Critical thickness of a buried strained layer: misfit and core parameter from two thicknesses

A Si layer of thickness h lies on relaxed Si₀.₇Ge₀.₃, either uncapped or buried under a thick cap of the same relaxed alloy. Its in-plane tensile strain before relaxation is f > 0. The model takes isotropic elasticity with one shear modulus G and one Poisson ratio ν throughout.

Force balance

The biaxial stress is σ = 2G(1+ν)f/(1−ν). When a threading dislocation with Burgers vector of length b glides through the layer, the stress does work per unit advance

F = σhb cos λ,

where λ is the angle between the Burgers vector and the in-plane normal to the misfit line. Each misfit line left behind is assigned the energy per length

E = Gb²(1−ν cos²θ)[ln(h/b)+β]/[4π(1−ν)],

where θ is the angle between the Burgers vector and the line. The core parameter β is taken to be the same with and without the cap.

In the uncapped layer the thread ends at the free surface and leaves m = 1 line. In the buried layer the misfit stress acts on the thread between the two interfaces, while its parts in the unstrained alloy stay behind. A line then forms at each interface, so m = 2. Setting F = mE gives

h = mK[ln(h/b)+β],  K = b(1−ν cos²θ)/[8πf(1+ν) cos λ].

The cap doubles the prefactor. The critical root has h > mK, where F overtakes mE as h grows.

Problem

The following critical thicknesses are made up for this exercise and rounded as data are: h₁ = 7.7 nm uncapped and h₂ = 18.9 nm buried. Their errors are independent, each with standard uncertainty u = 0.1 nm. Find f and β.

Take an assumed b = 0.384 nm, a Burgers vector along [101] and a line along [110], so that cos θ = cos λ = 1/2. Matching the normal strain of a (001) film gives ν = C₁₂/(C₁₁+C₁₂) = 0.279, from C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa for Si (compiled values, Oses 2018).

Solution

Subtracting the balance for h₁ from half of that for h₂ eliminates β:

K = (h₂/2 − h₁)/Λ,  Λ = ln(h₂/h₁),
β = h₁/K − ln(h₁/b).

Hence K = 1.95 nm, β = 0.95 and f = 1.14 %.

Errors

To first order, with b, ν and the angles fixed, the derivatives of K are

K₁ = ∂K/∂h₁ = −(1 − K/h₁)/Λ,
K₂ = ∂K/∂h₂ = (1/2 − K/h₂)/Λ.

Those of β are

β₁ = 1/K − 1/h₁ − h₁K₁/K²,
β₂ = −h₁K₂/K².

Therefore u_K = u√(K₁²+K₂²), u_β = u√(β₁²+β₂²) and, since f ∝ 1/K, u_f = f u_K/K. The results are

f = (1.14 ± 0.06) %,
β = 0.95 ± 0.23.

The value β = 1 lies within one standard uncertainty. Adopting it as a premise turns the buried-layer balance into

h_c = b(1−ν cos²θ)[ln(h_c/b)+1]/[4πf(1+ν) cos λ].

Now h₂ alone fixes f, with u_f/f = {1 − 1/[ln(h₂/b)+1]}u/h₂. This gives f = (1.152 ± 0.005) %. The smaller uncertainty is conditional on β = 1.

The plot below shows the misfit f that each measured thickness alone requires for a given β, with b = 0.384 nm, ν = 0.279 and the angles held fixed. The lines cross at the solution, β = 0.95 and f = 1.14 %, but their slopes are so similar that a small shift of either line moves the crossing far along β. Fixing β = 1 instead selects a single point on the line for h₂.

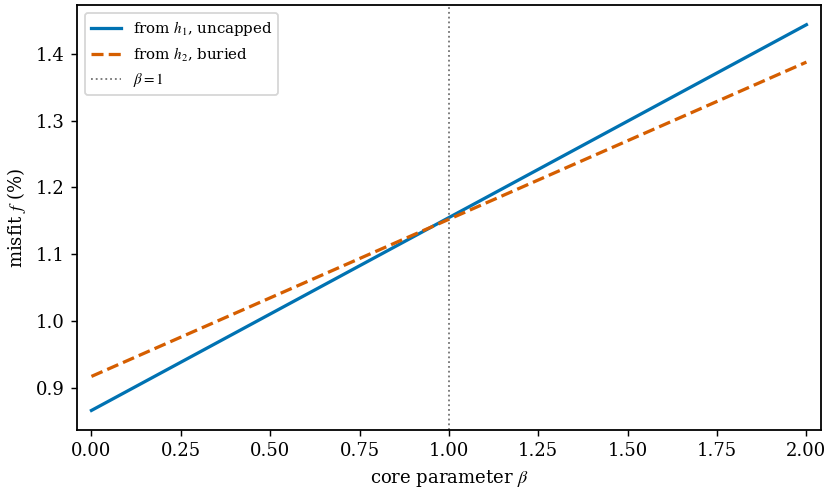

